\section*{Why does curvature open a gap in a ``metallic'' carbon nanotube, and how large is it for (15,0)?}

\textbf{Question.} If I cut the band structure of flat graphene along the lines allowed by the periodic boundary condition, a $(15,0)$ tube comes out gapless, because one line runs through the Dirac point. On a cylinder, however, neighbouring $p$ orbitals are no longer parallel. How do I get from this misalignment to a band gap? How does the gap depend on diameter and chiral angle, why do armchair tubes escape, and what number follows for $(15,0)$?

\bigskip
\textbf{Answer.} The tilt makes the three hopping amplitudes of an atom unequal. Unequal hoppings move the Dirac point, while the allowed lines stay where they are. The gap measures how far the Dirac point has moved \emph{perpendicular} to its line. For a tube of diameter $d$, bond length $a$ and chiral angle $\theta$ the result is
\begin{equation}
E_g=\frac{3\gamma_0a^2}{8d^2}\,|5-3\eta|\,|\cos3\theta| ,
\label{result}
\end{equation}
where $-\gamma_0$ is the $\pi$ hopping integral and $\eta\gamma_0$ the $\sigma$ hopping integral. For $\eta=1$ this becomes $3\gamma_0a^2|\cos3\theta|/(4d^2)$. Here is the derivation.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The tube is infinitely long. Its atoms lie on a cylinder of radius $R=d/2$, obtained by rolling up a flat honeycomb sheet so that the coordinate along the circumference becomes arc length.
\item Each atom carries one $p$ orbital, pointing radially with its positive lobe outward. The orbitals are treated as orthonormal, with a common on-site energy set to zero. There is one electron per orbital, and spin--orbit coupling is left out.
\item Electrons hop between nearest neighbours. The hopping element has the two-centre (Slater--Koster) form with integrals $V_\pi=-\gamma_0$ and $V_\sigma=\eta\gamma_0$, where $\gamma_0>0$. Here $V_\sigma$ is the element for two orbitals that point along the bond in the same direction. Both integrals have the same value on all three bonds, so their dependence on bond length is left out.
\item The curvature is weak, $a\ll R$. The gap is computed to order $a^2/R^2$.
\end{enumerate}

Vectors in the unrolled sheet have a circumferential component (index $c$) and an axial component (index $t$). The three bond vectors from an A atom to its B neighbours are
\begin{equation}
\boldsymbol\delta_j=a(\cos x_j,\ \sin x_j),\qquad x_j=\alpha+\frac{2\pi j}{3},\qquad j=0,1,2 .
\end{equation}
The angle $\alpha$ records how the sheet was rolled. As lattice vectors take
\begin{equation}
\mathbf a_1=\boldsymbol\delta_1-\boldsymbol\delta_0,\qquad
\mathbf a_2=\boldsymbol\delta_2-\boldsymbol\delta_0 .
\end{equation}
They have length $\sqrt3\,a$ and directions $\alpha+5\pi/6$ and $\alpha+7\pi/6$, so $\mathbf a_2$ is turned by $\pi/3$ from $\mathbf a_1$. The circumference vector is $\mathbf C=n\mathbf a_1+m\mathbf a_2$ with $0\le m\le n$ and $n>0$, and the chiral angle $\theta$ is measured from $\mathbf a_1$ to $\mathbf C$. Since $\mathbf C$ defines the direction of angle zero, $\mathbf a_1$ lies at $-\theta$. Hence, up to a full turn,
\begin{equation}
\alpha=-\theta-\frac{5\pi}{6},\qquad \sin3\alpha=-\cos3\theta .
\label{alpha}
\end{equation}
A zigzag tube $(n,0)$ has $\theta=0$, and an armchair tube $(n,n)$ has $\theta=\pi/6$. The diameter is
\begin{equation}
d=\frac{|\mathbf C|}{\pi}=\frac{\sqrt3\,a}{\pi}\sqrt{n^2+nm+m^2}.
\end{equation}

\subsection*{2. Bands and allowed lines}

A lattice translation of the sheet becomes a rotation about the tube axis combined with a shift along it. This operation carries radial orbitals into radial orbitals. The hopping element therefore depends only on the bond type $j$. Call it $-\gamma_j$.

Bloch amplitudes $c_Ae^{i\mathbf k\cdot\mathbf r}$ and $c_Be^{i\mathbf k\cdot\mathbf r}$, with $\mathbf r$ in the unrolled sheet, turn the Schr\"odinger equation into
\begin{equation}
Ec_A=-f(\mathbf k)c_B,\qquad Ec_B=-f(\mathbf k)^*c_A,\qquad
f(\mathbf k)=\sum_{j=0}^{2}\gamma_je^{i\mathbf k\cdot\boldsymbol\delta_j}.
\end{equation}
So $E=\pm|f|$. With one electron per orbital the lower band is filled, and the gap is twice the smallest $|f|$ on the allowed wave vectors.

The points $\mathbf r$ and $\mathbf r+\mathbf C$ are the same atom, which requires
\begin{equation}
\mathbf k\cdot\mathbf C=2\pi\nu,\qquad \nu\ \text{an integer}.
\label{lines}
\end{equation}
These are straight lines parallel to the tube axis, spaced by $2\pi/|\mathbf C|=1/R$.

Now define $\mathbf K$ by $\mathbf K\cdot\mathbf a_1=2\pi/3$ and $\mathbf K\cdot\mathbf a_2=4\pi/3$. Because the three bond vectors add up to zero, this gives $\mathbf K\cdot\boldsymbol\delta_0=-2\pi/3$, and therefore
\begin{equation}
e^{i\mathbf K\cdot\boldsymbol\delta_j}=\omega^{\,j-1},\qquad \omega=e^{2\pi i/3}.
\end{equation}
For equal hoppings $f(\mathbf K)=\gamma_0(\omega^{-1}+1+\omega)=0$, so $\mathbf K$ is a Dirac point of the flat sheet. It satisfies (\ref{lines}) if
\begin{equation}
\mathbf K\cdot\mathbf C=\frac{2\pi(n+2m)}{3}
\end{equation}
is a multiple of $2\pi$. Since $n+2m=(n-m)+3m$, the condition is that $n-m$ be divisible by 3. These are the nominally metallic tubes, and the rest of the derivation deals with them. The second Dirac point, $-\mathbf K$, needs no separate treatment, because $f(-\mathbf k)=f(\mathbf k)^*$.

\subsection*{3. Hopping between tilted orbitals}

Let a bond have circumferential component $b=a\cos x$ and axial component $h=a\sin x$. Its end atoms are separated by the azimuth $\varphi=b/R$. In Cartesian coordinates with the third axis along the tube, the two radial unit vectors and the vector joining the atoms are
\begin{equation}
\begin{aligned}
\mathbf n_1&=(1,0,0),\qquad \mathbf n_2=(\cos\varphi,\sin\varphi,0),\\
\mathbf D&=(R\cos\varphi-R,\ R\sin\varphi,\ h).
\end{aligned}
\end{equation}
Write $\ell=|\mathbf D|$ and $\mathbf e=\mathbf D/\ell$. The two-centre form of the hopping element is
\begin{equation}
-\gamma=V_\pi\big[\mathbf n_1\!\cdot\mathbf n_2-(\mathbf n_1\!\cdot\mathbf e)(\mathbf n_2\!\cdot\mathbf e)\big]
+V_\sigma(\mathbf n_1\!\cdot\mathbf e)(\mathbf n_2\!\cdot\mathbf e).
\end{equation}
The scalar products are
\begin{equation}
\begin{aligned}
\mathbf n_1\!\cdot\mathbf n_2&=\cos\varphi,\\
\mathbf n_1\!\cdot\mathbf D&=-R(1-\cos\varphi),\\
\mathbf n_2\!\cdot\mathbf D&=+R(1-\cos\varphi),\\
\ell^2&=2R^2(1-\cos\varphi)+h^2 .
\end{aligned}
\end{equation}
Since $\mathbf D$ points from the first atom to the second, the signs in the middle two lines say that the positive lobe of each orbital leans away from the other atom. Inserting $V_\pi$ and $V_\sigma$ gives
\begin{equation}
\frac{\gamma}{\gamma_0}=\cos\varphi+(1+\eta)\frac{R^2(1-\cos\varphi)^2}{\ell^2}.
\label{hopfull}
\end{equation}
For weak curvature $1-\cos\varphi=\varphi^2/2$ and $\ell^2=a^2$ to leading order. The change $\delta\gamma_j=\gamma_j-\gamma_0$ is then
\begin{equation}
\frac{\delta\gamma_j}{\gamma_0}=\frac{a^2}{R^2}\left[-\frac12\cos^2x_j+\frac{1+\eta}{4}\cos^4x_j\right],
\label{hop}
\end{equation}
with corrections of order $a^4/R^4$. The first term comes from the angle between the two orbitals. The second arises because each orbital acquires a component along the bond. An axial bond has $\cos x_j=0$ and keeps its hopping $\gamma_0$.

\subsection*{4. The Dirac point moves}

Put $\mathbf k=\mathbf K+\mathbf q$ and keep terms linear in $\mathbf q$ and in $\delta\gamma_j$. The term of order zero vanishes, which leaves
\begin{equation}
f=\omega^{-1}\left[i\gamma_0\sum_j\omega^j\,\mathbf q\cdot\boldsymbol\delta_j+\sum_j\omega^j\,\delta\gamma_j\right].
\label{flin}
\end{equation}
Both sums follow from one rule. For an integer $s$,
\begin{equation}
\sum_{j=0}^{2}\omega^je^{isx_j}=e^{is\alpha}\sum_{j=0}^{2}\omega^{(s+1)j}
=\begin{cases}3e^{is\alpha}&\text{if 3 divides }s+1,\\0&\text{otherwise.}\end{cases}
\end{equation}
Among the harmonics that occur below, $s=-1$, $s=2$ and $s=-4$ survive.

For the first sum, write the scalar product in exponentials:
\begin{equation}
\mathbf q\cdot\boldsymbol\delta_j=\frac a2\left[(q_c-iq_t)e^{ix_j}+(q_c+iq_t)e^{-ix_j}\right].
\end{equation}
The harmonic $s=-1$ survives, so
\begin{equation}
\sum_j\omega^j\,\mathbf q\cdot\boldsymbol\delta_j=\frac{3a}{2}e^{-i\alpha}(q_c+iq_t).
\end{equation}

For the second sum, use
\begin{equation}
\begin{aligned}
\cos^2x&=\tfrac12+\tfrac14\left(e^{2ix}+e^{-2ix}\right),\\
\cos^4x&=\tfrac38+\tfrac14\left(e^{2ix}+e^{-2ix}\right)+\tfrac1{16}\left(e^{4ix}+e^{-4ix}\right).
\end{aligned}
\end{equation}
The rule then yields
\begin{equation}
\begin{aligned}
\sum_j\omega^j\cos^2x_j&=\tfrac34e^{2i\alpha},\\
\sum_j\omega^j\cos^4x_j&=\tfrac34e^{2i\alpha}+\tfrac3{16}e^{-4i\alpha}.
\end{aligned}
\end{equation}
With (\ref{hop}) the second sum in (\ref{flin}) equals $\gamma_0(a^2/R^2)S$, where
\begin{equation}
S=-\frac38e^{2i\alpha}+(1+\eta)\left[\frac3{16}e^{2i\alpha}+\frac3{64}e^{-4i\alpha}\right].
\end{equation}
Taking out the common prefactor, we obtain
\begin{equation}
f=\frac{3i}{2}\gamma_0a\,\omega^{-1}e^{-i\alpha}\left[q_c+iq_t+Z\right],\qquad
Z=-\frac{2ia}{3R^2}\,e^{i\alpha}S .
\label{shifted}
\end{equation}
This is the Dirac cone of the flat sheet with its apex moved to $q_c=-\mathrm{Re}\,Z$, $q_t=-\mathrm{Im}\,Z$.

The component that matters is the one across the allowed lines. Since $\mathrm{Re}(-iw)=\mathrm{Im}\,w$ for any complex $w$,
\begin{equation}
\begin{aligned}
\mathrm{Re}\,Z&=\frac{2a}{3R^2}\,\mathrm{Im}\!\left(e^{i\alpha}S\right)\\
&=\frac{2a}{3R^2}\left[-\frac38+\frac{3(1+\eta)}{16}-\frac{3(1+\eta)}{64}\right]\sin3\alpha\\
&=-\frac{a}{32R^2}(5-3\eta)\sin3\alpha .
\end{aligned}
\end{equation}
The minus sign before the last term in the bracket comes from the harmonic $e^{-3i\alpha}$. By (\ref{alpha}),
\begin{equation}
\mathrm{Re}\,Z=\frac{a}{32R^2}(5-3\eta)\cos3\theta .
\label{rez}
\end{equation}

\subsection*{5. The gap}

In a nominally metallic tube one allowed line is $q_c=0$. Along it $q_t$ is free, so the imaginary part of the bracket in (\ref{shifted}) can be tuned to zero by choosing $q_t=-\mathrm{Im}\,Z$. The real part cannot be removed. The smallest value of $|f|$ on the line is therefore $\tfrac32\gamma_0a|\mathrm{Re}\,Z|$, and
\begin{equation}
E_g=3\gamma_0a\,|\mathrm{Re}\,Z|
=\frac{3\gamma_0a^2}{32R^2}|5-3\eta||\cos3\theta| .
\end{equation}
With $R=d/2$ this is (\ref{result}).

Two points complete the argument.

\begin{itemize}
\item \emph{The other lines.} Near $\mathbf K$ they lie at $q_c=\nu/R$ with $\nu\neq0$. The apex has moved by a distance of order $a/R^2$, which is smaller than the line spacing by a factor of order $a/R$. For weak curvature the line $q_c=0$ thus stays closest to the apex.
\item \emph{The dropped terms.} At the minimum $|\mathbf q|a$ is of order $a^2/R^2$. Terms quadratic in $\mathbf q$, products of $\mathbf q$ with $\delta\gamma_j$, and the next order of $\delta\gamma_j$ itself all contribute to $f/\gamma_0$ at order $a^4/R^4$. They leave the coefficient of $a^2/R^2$ unchanged.
\end{itemize}

The role of $\eta$ is now visible. The orbital angle and the components along the bond push the Dirac point in opposite directions when $1+\eta>0$, and at $\eta=5/3$ the gap vanishes at this order. For $\pi$ and $\sigma$ integrals of equal magnitude and opposite sign, $\eta=1$, the factor $|5-3\eta|$ equals 2 and
\begin{equation}
E_g=\frac{3\gamma_0a^2}{4d^2}|\cos3\theta| .
\label{simple}
\end{equation}

\subsection*{6. Why armchair tubes escape}

For $\theta=\pi/6$ equation (\ref{rez}) gives $\mathrm{Re}\,Z=0$: the Dirac point slides along its own line. Within the model this holds beyond leading order. An armchair tube has one circumferential bond with hopping $\gamma_c$ and two bonds that are mirror images of each other with a common hopping $\gamma'$. The line $k_c=0$ is allowed by (\ref{lines}), and on it
\begin{equation}
f=\gamma_c+2\gamma'\cos\!\left(\frac{\sqrt3}{2}k_ta\right).
\end{equation}
This has a zero whenever $0<\gamma_c<2\gamma'$. Weak curvature meets that condition, because both hoppings are then close to $\gamma_0$.

\subsection*{7. Zigzag tubes without the expansion}

A zigzag tube allows an independent check. By (\ref{alpha}) one bond is axial and has hopping $\gamma_0$. The other two have $b=\pm\sqrt3\,a/2$ and share a hopping $\gamma_z$. Their azimuth is $\varphi=\pm\pi/n$, since $2\pi R=\sqrt3\,an$. On the line with integer $\nu$,
\begin{equation}
f=\gamma_0e^{ik_ta}+2\gamma_z\cos\!\left(\frac{\pi\nu}{n}\right)e^{-ik_ta/2}.
\end{equation}
When $n$ is divisible by 3, the choice $\nu=2n/3$ makes the cosine equal to $-1/2$. The smallest $|f|$ on this line occurs at $k_t=0$ and equals $|\gamma_0-\gamma_z|$, so the gap is
\begin{equation}
E_g=2|\gamma_0-\gamma_z| .
\label{zigzag}
\end{equation}
Inserting $\cos^2x=3/4$ into (\ref{hop}) gives
\begin{equation}
\gamma_z-\gamma_0=-\frac{5-3\eta}{16}\,\gamma_0\varphi^2 .
\end{equation}
For $\eta=1$ the hopping is reduced by $\gamma_0\varphi^2/8$. With $\varphi^2=3a^2/d^2$, equation (\ref{zigzag}) reproduces (\ref{result}) at $\theta=0$. Using $\varphi=\pi/n$ instead, for $\eta=1$,
\begin{equation}
E_g=\frac{\pi^2\gamma_0}{4n^2},
\end{equation}
so at fixed $\gamma_0$ the bond length drops out.

\subsection*{8. The number for (15,0)}

Since 15 is divisible by 3, the tube is nominally metallic, and $\theta=0$ gives $|\cos3\theta|=1$. As model parameters I assume $\gamma_0=$ 2.7 eV, $a=$ 0.14 nm and $\eta=$ 1.

\begin{itemize}
\item The diameter is $d=$ 1.16 nm.
\item Neighbouring orbitals on a zigzag bond are tilted by $\varphi=\pi/15=$ 0.209 rad.
\item The Dirac point moves off its line by $|\mathrm{Re}\,Z|=$ 0.0261 nm$^{-1}$, while the lines are spaced by $2/d=$ 1.73 nm$^{-1}$.
\item Equation (\ref{simple}) gives
\end{itemize}
\begin{center}
$E_g=$ 29.6 meV.
\end{center}

Putting the unexpanded hopping (\ref{hopfull}) into (\ref{zigzag}) gives 29.6 meV, which agrees with the expanded result to within one percent. The value belongs to the model with the assumed parameters. With the same $\gamma_0$ but $\eta=0$, equation (\ref{result}) would give 74.0 meV, so the chosen $\sigma$ integral enters the size of the gap directly.

The gap $E_g$ of nominally metallic tubes, from equation (\ref{result}), is plotted against the diameter $d$ for three chiral angles, with $\gamma_0=$ 2.7 eV, $a=$ 0.14 nm and $\eta=$ 1 held fixed. It falls as $1/d^2$ at each angle, and at a given diameter it is largest for the zigzag direction and shrinks as $\theta$ turns towards armchair. The vertical line marks the diameter of the $(15,0)$ tube, whose gap is read off the zigzag curve.

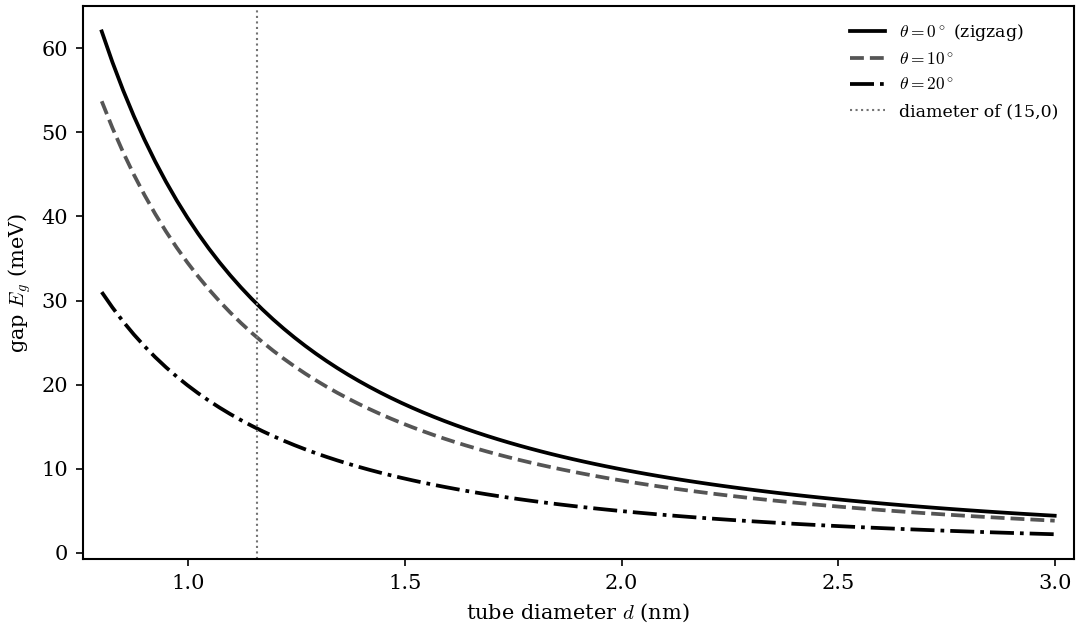

